# Gate response of AlGaN/GaN transistors with 5, 10 and 20 nm barriers

In an AlGaN/GaN transistor, polarisation puts a fixed positive sheet charge of density $\sigma$ at the interface, and the gate sets how much of it is balanced by channel electrons, $n_s$. The barrier thickness $d$ decides both where the channel turns on and how strongly it answers the gate. The curves come from a charge-control model with two subbands in a triangular well and a fully strained barrier. Panel (b) shows which barrier gives the most charge per volt at each gate voltage.

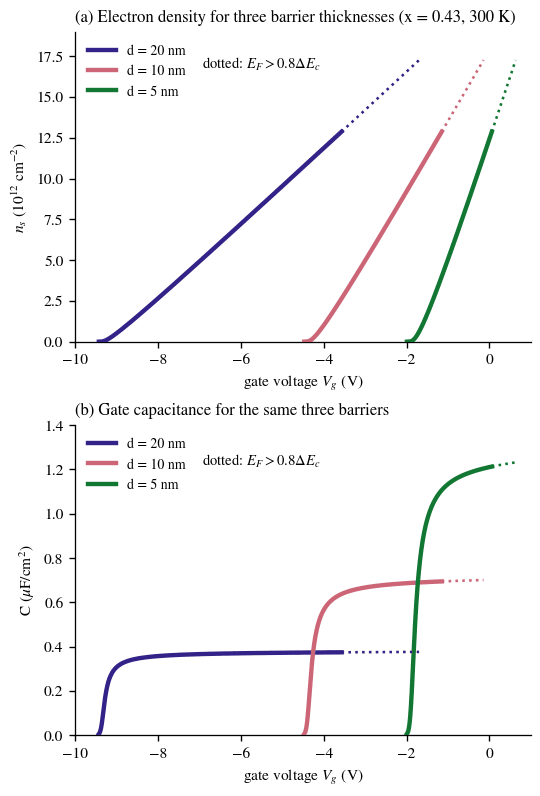

**1. The voltage balance.** Count the Fermi level $E_F$ from the channel band edge at the interface. With barrier permittivity $\varepsilon$, Schottky barrier height $\phi_B$ and conduction-band offset $\Delta E_c$,

$$V_g=\frac{\phi_B-\Delta E_c}{q}+\frac{E_F(n_s)}{q}-\frac{q\,d}{\varepsilon}(\sigma-n_s).$$

Thickness enters only through the last term, because $E_F$ depends on $n_s$ alone.

**2. The fan in panel (a).** At equal density, the horizontal distance between two curves is therefore $q(\sigma-n_s)/\varepsilon$ times their difference in thickness. Compare the blue and pink curves at their feet and again at the tops of their solid parts: the distance has shrunk to about half. So $\sigma$ must be about twice the density at which the solid lines stop.

The feet give an independent check. They are spaced by about 0.5 V per nanometre of barrier, and with $\varepsilon/q=5.07\times10^{13}$ cm⁻² nm/V this gives $\sigma\approx2.5\times10^{13}$ cm⁻².

**3. The plateaus in panel (b).** Differentiating the balance gives

$$C=\frac{\varepsilon}{d+\Delta d},\qquad \Delta d=\frac{\varepsilon}{q^2}\frac{dE_F}{dn_s}.$$

The channel acts as extra barrier thickness. Read the green capacitance at the end of its solid line, divide it into $\varepsilon=8.12$ µF cm⁻² nm, and subtract 5 nm: about 1.7 nm is left.

Filling a two-dimensional band of mass $0.2\,m_0$ accounts for only 0.6 nm of this. The other 1.1 nm comes from the subband itself, which rises as the electrons steepen their own confining field. The density-of-states "quantum capacitance" is thus the smaller part of the correction.

All three barriers have the same $\Delta d$ at the same density, but it makes up a quarter of the total effective thickness for green and only 8% for blue. Hence green keeps climbing where blue is nearly flat.

**4. The steep edges.** In the dilute limit $E_F$ varies as $k_BT\ln n_s$, so $\Delta d\propto1/n_s$ and outgrows any of these barriers. Then $C\to q^2n_s/k_BT$, with no $d$ in it: at equal, very low density the three devices respond alike. The edges are approximate, since the higher subbands left out of the model would add electrons there.

**5. Where each barrier is best.** A thinner barrier overtakes a thicker one once its own $\Delta d$ has fallen far enough. For pink to match blue's effective 21.7 nm, $\Delta d$ need only drop to 11.7 nm, which happens soon after turn-on. The two crossings on the upper envelope of panel (b) therefore sit close to the pink and green thresholds, and they divide the voltage axis:

- **20 nm** gives the largest capacitance to the left of the first crossing. It also has the flattest response, so its charge follows the gate most linearly.
- **10 nm** leads between the crossings. This window is about 2.5 V wide, which is the 5 nm difference between pink and green times 0.5 V/nm.
- **5 nm** leads to the right of the second crossing. It is also the only one whose solid curve reaches $V_g=0$.

Leading in capacitance does not mean leading in charge. Follow the first crossing straight up into panel (a): pink has barely left the axis, while blue already holds about $11\times10^{12}$ cm⁻². The two channels respond equally to a small change in gate voltage, with vastly different numbers of electrons present.

The dotted parts should carry no weight in the choice. There $E_F$ exceeds $0.8\,\Delta E_c$, and levels calculated for an infinitely high wall are no longer reliable. Both crossings that set the ranking lie on solid lines of the barrier taking over, but blue's usable range ends inside the 10 nm window.

The calculation behind this needed 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
